Critical lengths for one more repeater in a local wire

Setup and counting convention

A line of length L has resistance r and capacitance c per length. It is cut into k equal segments. Each segment is driven by an inverter of size h with resistance r₀/h, input capacitance h c₀ and output capacitance p h c₀. The first inverter is the line driver at the head, and the other k − 1 are inserted repeaters. The receiver at the far end also has input capacitance h c₀.

The delay model weights each product of a lumped resistance or a lumped load by α, and the product of a segment's own resistance and capacitance by β. One segment of length L/k then has the delay

t = α (r₀/h)(p h c₀ + c L/k + h c₀) + β r c (L/k)² + α r (L/k) h c₀.

The model line stands for a tungsten local wire in a memory periphery. It is 50 nm wide, 100 nm thick and 100 µm long. Its electrical values are assumed: resistivity 150 Ω nm, c = 0.2 fF/µm, r₀ = 20 kΩ, c₀ = 0.2 fF, p = 1, α = 0.69 and β = 0.38. The resistivity and cross-section give r = 30 Ω/µm.

The question is how many repeaters to insert for the shortest delay.

Wrong attempt

This attempt contains an error and ends in a wrong answer.

(1) Let n be the number of inserted repeaters.
(2) They divide the line into n segments of length L/n.
(3) The total delay is n times the segment delay:
T = n τ + σ L + β r c L²/n,
with τ = α r₀ c₀ (1 + p) and σ = α (r₀ c/h + r h c₀).
(4) Going from n to n + 1 changes the delay by τ − β r c L²/[n(n + 1)]. One more repeater therefore pays when
L > λ √(n(n + 1)), with λ = √(τ/(β r c)).
(5) Here λ = 49.2 µm. The second repeater pays above 69.6 µm and the third above 121 µm. The line of 100 µm lies between these lengths, so it gets two inserted repeaters.

The symptom

Set n = 0 in step (4). The critical length becomes zero, so a first repeater would shorten the delay of any line, however short. Yet a repeater adds the fixed delay τ, while the wire delay it can save vanishes as L². For L → 0 the first repeater must lengthen the delay by τ.

The formula in step (3) fails at the same point: for n = 0 it gives an infinite delay, although a line with a driver and no inserted repeater has the finite delay τ + σL + β r c L².

The faulty line

Step (2) is wrong. One cut makes two pieces, and n cuts make n + 1. The attempt has left out the segment driven by the inverter at the head of the line.

Mended derivation

Count segments first. Multiplying the segment delay t by k gives

T(k) = k τ + σ L + β r c L²/k.

The size h enters through σ alone. Setting dσ/dh = 0 gives

h = √(r₀ c/(r c₀)), σ = 2α √(r₀ c₀ r c).

The second derivative of σ, 2α r₀ c/h³, is positive, so this is the minimum. It does not depend on k, so σL cancels when two segment counts are compared at optimum size:

T(k + 1) − T(k) = τ − β r c L²/[k(k + 1)].

Hence k + 1 segments beat k segments when

L > √(k(k + 1) α r₀ c₀ (1 + p)/(β r c)) = λ √(k(k + 1)).

Now translate to inserted repeaters with k = n + 1. Going from n to n + 1 inserted repeaters pays when

L > λ √((n + 1)(n + 2)).

For n = 0 this gives λ√2, and the symptom is gone.

The comparison of T(k + 1) with T(k) is plotted here as T(k) − σL against the line length, at the optimum size h = 25.8 and with r = 30 Ω/µm, c = 0.2 fF/µm and the inverter values of the model line held fixed. One segment is fastest up to λ√2 = 69.6 µm, two segments from there to λ√6 = 121 µm, and three segments overtake two beyond that length. At L = 0 the curves lie τ = 5.52 ps apart, the fixed delay that each further repeater adds.

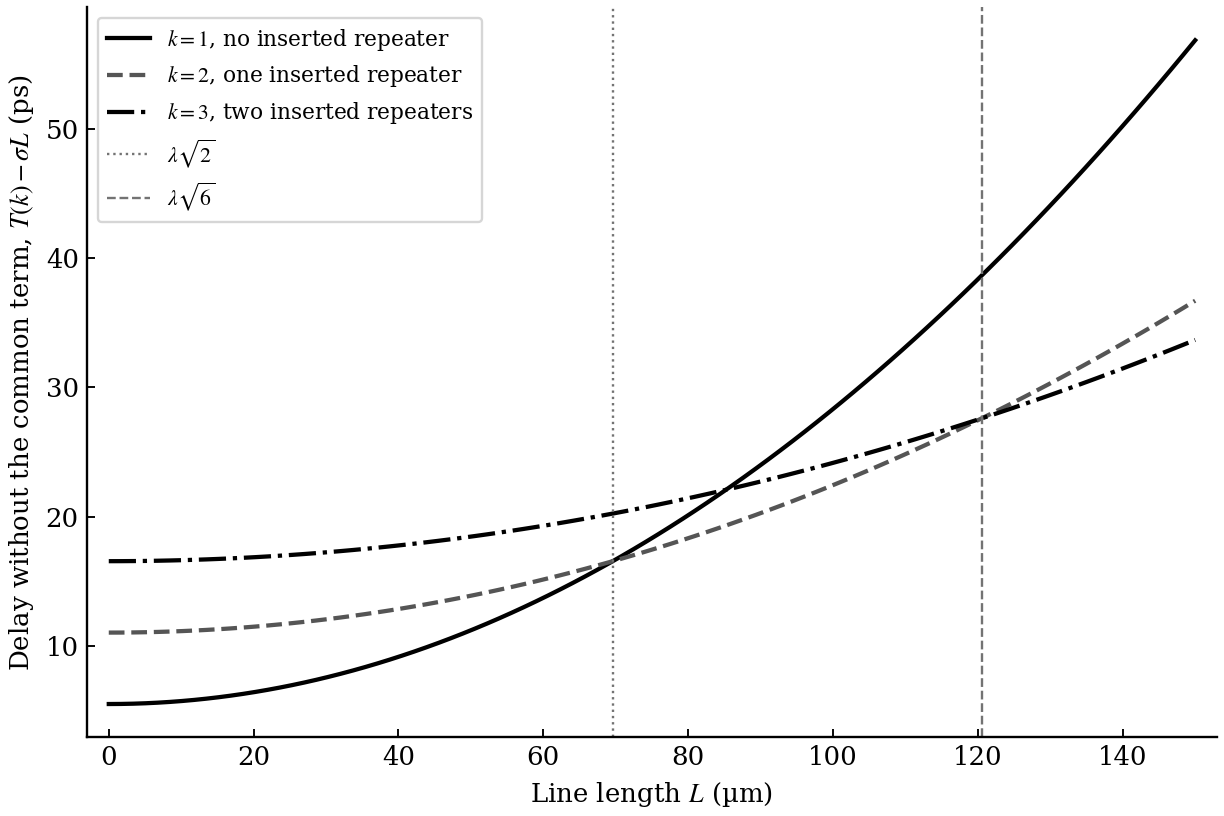

Size of the error

Critical lengths of the model line, in µm:

Repeater added: wrong / right
First: 0 / 69.6
Second: 69.6 / 121
Third: 121 / 170

For the second repeater the wrong length is too short by a factor √3.

The line of 100 µm lies between λ√2 and λ√6. The difference T(k + 1) − T(k) increases with k, so it stays positive once it has become positive, and two segments are the best choice. That means one inserted repeater, not two.

At the optimum size h = 25.8, the delays are:

One inserted repeater: T(2) = 43.8 ps
Two inserted repeaters: T(3) = 45.5 ps

The surplus repeater costs 1.72 ps, or 3.9 % of the delay.

It also costs energy. With k segments the switched capacitance is c L + k(1 + p) h c₀. If every node swings over the full supply voltage V, and leakage and short-circuit currents are left out, the energy drawn per charge and discharge cycle is this capacitance times V². The surplus repeater raises it from 40.7 fF to 51.0 fF, so the signalling energy rises by 25 %.